\section*{Model and sign conventions}

I want the largest emitter current that a circular emitter can carry in steady state once avalanche multiplication has reversed the base current. The device is a model npn SiGe heterojunction bipolar transistor (HBT), biased above its open-base breakdown voltage $BV_{\mathrm{CEO}}$. Its emitter is a disc of radius $R$. The base contact is a ring that touches the base along the emitter rim, so the rim is an equipotential of the base.

Let $V(\mathbf{x})$ be the base potential minus the emitter potential at the point $\mathbf{x}$ of the disc, with the emitter taken as an equipotential. Let $J(\mathbf{x})>0$ be the magnitude of the emitter current density. With $V_T=k_BT/q$ and a uniform saturation density $J_s$, the junction law is
\begin{equation}
J=J_s\,e^{V/V_T}.
\label{eq:junction}
\end{equation}

A fraction $\alpha$ of the emitter current reaches the collector junction, where it is multiplied by $M$. I take both factors as uniform over the disc. The collector current density is then $\alpha MJ$, and the density that the base contact has to supply is
\begin{equation}
J-\alpha MJ=-kJ,\qquad k=\alpha M-1 .
\end{equation}
An open base carries no terminal current, which requires $k=0$. This condition marks $BV_{\mathrm{CEO}}$. Above it I take $k>0$: per unit area and in units of current, avalanche supplies holes to the base at the rate $\alpha(M-1)J$, while recombination and injection into the emitter consume them at the rate $(1-\alpha)J$. The net excess, $kJ$, has to leave sideways through the ring.

The base is a thin sheet of uniform sheet resistance $R_s$. Let $\mathbf{K}$ be the lateral current per unit width. Ohm's law and charge conservation in steady state read
\begin{equation}
\mathbf{K}=-\frac{1}{R_s}\nabla V,\qquad \nabla\cdot\mathbf{K}=kJ .
\label{eq:sheet}
\end{equation}
I now define the dimensionless voltage $u$ and a constant $\beta$ with the dimension of an inverse current:
\begin{equation}
u=\frac{V}{V_T},\qquad \beta=\frac{kR_s}{V_T}.
\end{equation}
Eliminating $\mathbf{K}$ from (\ref{eq:sheet}) gives
\begin{equation}
\nabla^2u=-\beta J,\qquad J=J_s\,e^{u}.
\label{eq:field}
\end{equation}

The total emitter current is $I=\int J\,dA$ over the disc. The statement to be derived is
\begin{equation}
\boxed{\,I<I_{\mathrm{crit}}=\frac{8\pi}{\beta}=\frac{8\pi}{kR_s}\,\frac{k_BT}{q}\,}
\label{eq:claim}
\end{equation}
for every $R$ and every $J_s$. I also want to know whether a smaller bound would do, so each route ends with that question.

\section*{Route 1: a differential equation for the enclosed current}

Here I assume that $J$ depends on the distance $r$ from the centre alone. The emitter current inside the circle of radius $r$ is
\begin{equation}
I(r)=\int_0^r2\pi s\,J(s)\,ds,\qquad \frac{dI}{dr}=2\pi rJ .
\label{eq:enclosed}
\end{equation}
The net excess of holes inside this circle crosses it on the way to the ring. Hence $2\pi rK_r=kI(r)$, and Ohm's law turns this into
\begin{equation}
\frac{du}{dr}=-\frac{\beta I(r)}{2\pi r}.
\label{eq:slope}
\end{equation}
The minus sign carries the physics of pinch-in. The base potential falls from the centre to the rim, so the centre of the junction has the largest forward bias and the largest current density.

Differentiating the junction law and inserting (\ref{eq:slope}) gives
\begin{equation}
r\frac{dJ}{dr}=rJ\frac{du}{dr}=-\frac{\beta}{2\pi}\,I\,J .
\label{eq:jslope}
\end{equation}
To obtain an equation for $I$ alone, I form the auxiliary quantity
\begin{equation}
F(r)=r\frac{dI}{dr}=2\pi r^2J .
\end{equation}
Its logarithmic derivative follows from the product rule and (\ref{eq:jslope}):
\begin{equation}
r\frac{dF}{dr}=2F+2\pi r^2\left(r\frac{dJ}{dr}\right)
=\left(2-\frac{\beta I}{2\pi}\right)F
=\left(2-\frac{\beta I}{2\pi}\right)r\frac{dI}{dr}.
\end{equation}
After division by $r$ both sides are total derivatives:
\begin{equation}
\frac{dF}{dr}=\frac{d}{dr}\left(2I-\frac{\beta I^2}{4\pi}\right).
\end{equation}
For a finite current density at the centre, both $F$ and $I$ vanish at $r=0$. The integration constant is therefore zero, and
\begin{equation}
r\frac{dI}{dr}=2I-\frac{\beta I^2}{4\pi}
=2I\left(1-\frac{I}{I_{\mathrm{crit}}}\right),
\qquad I_{\mathrm{crit}}=\frac{8\pi}{\beta}.
\label{eq:logistic}
\end{equation}

This is a logistic equation in the variable $\ln r$. At the rim its left side equals $2\pi R^2J(R)$, which is positive. Since $I$ is positive as well, the bracket has to be positive, so $I<I_{\mathrm{crit}}$. This proves (\ref{eq:claim}) for the symmetric disc.

To see whether the bound can be lowered, I integrate (\ref{eq:logistic}). Separation of variables gives
\begin{equation}
\int\frac{dI}{I(1-I/I_{\mathrm{crit}})}=2\int\frac{dr}{r}
\quad\Longrightarrow\quad
\frac{I(r)}{I_{\mathrm{crit}}-I(r)}=b\,r^2 ,
\end{equation}
where $b>0$ is an integration constant. Solving for $I(r)$ and differentiating,
\begin{equation}
I(r)=I_{\mathrm{crit}}\frac{br^2}{1+br^2},\qquad
J(r)=\frac{J(0)}{(1+br^2)^2},\qquad
b=\frac{\pi J(0)}{I_{\mathrm{crit}}}=\frac{kR_sJ(0)}{8V_T}.
\label{eq:profile}
\end{equation}

I check this against the field equation. The profile corresponds to $u(r)=u(0)-2\ln(1+br^2)$, and
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)
=-\frac{8b}{(1+br^2)^2}
=-\frac{\beta J(0)}{(1+br^2)^2}=-\beta J(r),
\end{equation}
as (\ref{eq:field}) demands. Thus each positive $b$ gives a steady state. The total current $I(R)$ rises with $b$ and satisfies
\begin{equation}
\lim_{b\to\infty}I_{\mathrm{crit}}\frac{bR^2}{1+bR^2}=I_{\mathrm{crit}} .
\end{equation}
Currents as close to $I_{\mathrm{crit}}$ as desired are therefore solutions of the model, while $I_{\mathrm{crit}}$ itself would need an infinite density at the centre. No smaller bound holds.

\section*{Route 2: an integral identity over the disc}

Now I drop the assumption of a symmetric current distribution and do not solve for the profile. I start again from (\ref{eq:field}), with $u$ constant along the rim because the ring contact is an equipotential. I assume that $u$ is smooth up to the rim. The origin is the centre of the disc and $\mathbf{n}$ is the outward normal, so $\mathbf{x}=R\mathbf{n}$ on the rim. There I define
\begin{equation}
g=-\mathbf{n}\cdot\nabla u .
\end{equation}
This is the hole current per unit rim length, multiplied by $R_s/V_T$. The divergence theorem applied to (\ref{eq:field}) gives the total outflow,
\begin{equation}
\oint g\,ds=\beta I .
\label{eq:outflow}
\end{equation}

A second relation comes from multiplying the field equation by $\mathbf{x}\cdot\nabla u$ and integrating over the disc:
\begin{equation}
\int(\mathbf{x}\cdot\nabla u)\,\nabla^2u\,dA
=-\beta\int J\,\mathbf{x}\cdot\nabla u\,dA .
\label{eq:multiplied}
\end{equation}
I reduce each side to rim integrals and the total current.

\emph{Left side.} The product rule gives
\begin{equation}
\nabla\cdot\bigl[(\mathbf{x}\cdot\nabla u)\nabla u\bigr]
=(\mathbf{x}\cdot\nabla u)\nabla^2u+|\nabla u|^2
+\tfrac12\,\mathbf{x}\cdot\nabla|\nabla u|^2 .
\end{equation}
In two dimensions $\nabla\cdot\mathbf{x}=2$, so
\begin{equation}
\nabla\cdot\bigl[\tfrac12\mathbf{x}|\nabla u|^2\bigr]
=|\nabla u|^2+\tfrac12\,\mathbf{x}\cdot\nabla|\nabla u|^2 .
\end{equation}
Subtracting the two lines removes the terms that contain no Laplacian:
\begin{equation}
(\mathbf{x}\cdot\nabla u)\nabla^2u
=\nabla\cdot\bigl[(\mathbf{x}\cdot\nabla u)\nabla u
-\tfrac12\mathbf{x}|\nabla u|^2\bigr].
\end{equation}
Since $u$ is constant along the rim, its gradient there has no tangential part and $\nabla u=-g\mathbf{n}$. The first term of the flux is then $Rg^2$ and the second is $-\tfrac12Rg^2$. The left side of (\ref{eq:multiplied}) becomes
\begin{equation}
\int(\mathbf{x}\cdot\nabla u)\nabla^2u\,dA=\frac R2\oint g^2\,ds .
\label{eq:left}
\end{equation}

\emph{Right side.} The junction law gives $J\nabla u=\nabla J$. An integration by parts then yields
\begin{equation}
-\beta\int\mathbf{x}\cdot\nabla J\,dA
=-\beta\oint J\,\mathbf{x}\cdot\mathbf{n}\,ds+2\beta\int J\,dA
=-2\pi R^2\beta J_R+2\beta I ,
\label{eq:right}
\end{equation}
where $J_R$ is the emitter current density at the rim, constant along it because $V$ is.

Equating (\ref{eq:left}) and (\ref{eq:right}) gives the identity
\begin{equation}
\frac R2\oint g^2\,ds=2\beta I-2\pi R^2\beta J_R .
\label{eq:virial}
\end{equation}
The rim has length $2\pi R$. The Cauchy--Schwarz inequality and (\ref{eq:outflow}) therefore bound the left side from below:
\begin{equation}
\frac R2\oint g^2\,ds\ \ge\ \frac R2\,\frac{1}{2\pi R}\left(\oint g\,ds\right)^2
=\frac{\beta^2I^2}{4\pi}.
\end{equation}
The radius has cancelled. Inserting this into (\ref{eq:virial}) and dividing by $2\beta$, I find
\begin{equation}
\frac{I^2}{I_{\mathrm{crit}}}\le I-\pi R^2J_R<I,
\qquad I_{\mathrm{crit}}=\frac{8\pi}{\beta}.
\label{eq:bound}
\end{equation}
Division by the positive current $I$ gives $I<I_{\mathrm{crit}}$, which is (\ref{eq:claim}) again, now without any assumption about the symmetry of the current inside the disc.

The same identity shows that the bound cannot be lowered. For this step I need a family of symmetric solutions, though not their formula. I choose a finite density $J(0)$ at the centre and continue the radial form of (\ref{eq:field}) outward. The potential falls with distance, so $0<J\le J(0)$. The outflow relation then gives $|du/dr|\le\beta J(0)r/2$. Both $u$ and its slope stay finite at every finite radius, so the solution extends to all radii.

For a symmetric solution $g$ is constant on each circle and Cauchy--Schwarz becomes an equality. Applied to a disc of arbitrary radius $\rho$, (\ref{eq:bound}) then reads
\begin{equation}
\pi\rho^2J(\rho)=I(\rho)\left(1-\frac{I(\rho)}{I_{\mathrm{crit}}}\right).
\label{eq:disc}
\end{equation}
The enclosed current $I(\rho)$ increases and is bounded, so it tends to a positive limit $I_\infty$. The right side consequently tends to a limit $L\ge0$. Because
\begin{equation}
\frac{dI}{d\rho}=\frac{2}{\rho}\,\pi\rho^2J(\rho),
\end{equation}
a positive $L$ would make $I(\rho)$ grow as $2L\ln\rho$, contrary to the bound. Hence $L=0$ and $I_\infty=I_{\mathrm{crit}}$.

It remains to bring this large disc back to the radius $R$. If $J(r)$ solves the symmetric problem, so does $s^2J(sr)$ for any $s>0$: replacing $u(r)$ by $u(sr)+2\ln s$ multiplies both sides of the field equation by the same factor $s^2$. The scaled solution carries the current $I(sR)$ within $R$. Letting $s$ grow brings this current as close to $I_{\mathrm{crit}}$ as desired, at fixed $R$.

\section*{Numbers for the SiGe HBT model}

The given parameters are $R_s=$ 3000 $\Omega$ per square and $k=$ 0.05. I add an assumed uniform temperature of 300 K, for which $V_T=$ 25.9 mV. The critical current is
\begin{equation}
I_{\mathrm{crit}}=\frac{8\pi V_T}{kR_s}=4.33\ \mathrm{mA}.
\end{equation}
The reversed base current at this bound is $kI_{\mathrm{crit}}=8\pi V_T/R_s=$ 0.217 mA. It does not contain $k$: stronger multiplication lowers the permitted emitter current and leaves the permitted hole current unchanged.

For an operating current below the bound I write $\eta=I/I_{\mathrm{crit}}$. The profile (\ref{eq:profile}) has $bR^2=\eta/(1-\eta)$. Relative to the mean density $\bar J=I/(\pi R^2)$, the densities at centre and rim are
\begin{equation}
\frac{J(0)}{\bar J}=\frac{1}{1-\eta},\qquad
\frac{J(R)}{\bar J}=1-\eta ,
\label{eq:crowding}
\end{equation}
and the junction law converts their ratio into the lateral voltage drop
\begin{equation}
V(0)-V(R)=-2V_T\ln(1-\eta).
\end{equation}

At a given emitter current of 3 mA I obtain $\eta=$ 0.693. The central density is 3.25 times the mean, the rim density is 0.307 times the mean, and the lateral drop is 61.0 mV. None of these values requires the emitter radius.

The radius does enter the terminal voltage. From (\ref{eq:crowding}) and the junction law,
\begin{equation}
V(R)=V_T\ln\left[\frac{I(1-I/I_{\mathrm{crit}})}{\pi R^2J_s}\right],\qquad
\frac{dV(R)}{dI}=V_T\left[\frac1I-\frac{1}{I_{\mathrm{crit}}-I}\right].
\end{equation}
The rim voltage has its maximum at $I=I_{\mathrm{crit}}/2=$ 2.17 mA and falls at larger current. If the emitter current is prescribed, a symmetric steady state exists up to $I_{\mathrm{crit}}$. If the rim voltage is prescribed, a value above this maximum has no symmetric steady state, and each value below it has two, one on either side of $I_{\mathrm{crit}}/2$.

For layout, the result separates area from current. Enlarging one disc at fixed $k$, $R_s$ and $T$ lowers the mean density at the bound as $1/R^2$ and leaves $I_{\mathrm{crit}}$ unchanged. Dividing the emitter into $N$ discs, each with its own ring contact and obeying the same model, raises the bound on the total current to $NI_{\mathrm{crit}}$.

All the curves level off at the same current $I_{\mathrm{crit}}$, and the smaller disc needs the higher central density to come close to it. They show the total emitter current $I(R)$ of a single disc from (\ref{eq:profile}) against $J(0)$ for three example radii, with $R_s=$ 3000 $\Omega$ per square, $k=$ 0.05 and $T=$ 300 K held fixed.

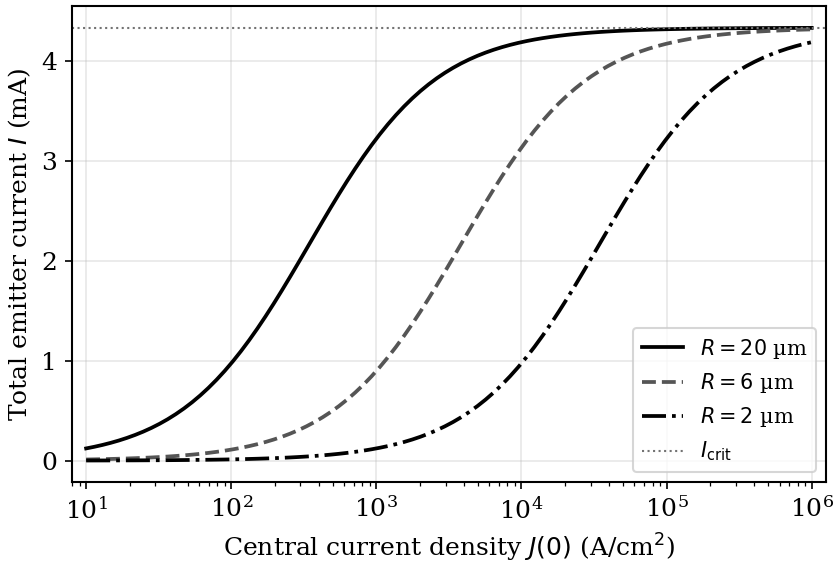

\section*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item steady state, with a uniform temperature;
\item an equipotential emitter and the exponential law (\ref{eq:junction}) with uniform $J_s$;
\item uniform $\alpha M>1$, independent of the local current density;
\item a thin base sheet with uniform, current-independent $R_s$;
\item a full circular emitter, with holes leaving through its rim.
\end{itemize}

\textbf{Route 1} adds circular symmetry of the current density and a finite density at the centre. The equipotential rim then follows from symmetry. A symmetric series resistance between rim and contact metal changes the contact voltage but does not enter (\ref{eq:logistic}), so the bound survives it. In return for the symmetry assumption, this route gives the whole current profile.

\textbf{Route 2} adds an equipotential rim and a potential that is smooth up to it. It leaves the distribution inside the disc free, so an off-centre concentration of current cannot evade the bound under these premises. The circular shape enters through $\mathbf{x}\cdot\mathbf{n}=R$ and the rim length $2\pi R$. Symmetry enters this route when I show that no smaller bound holds, and not in the proof of the bound itself.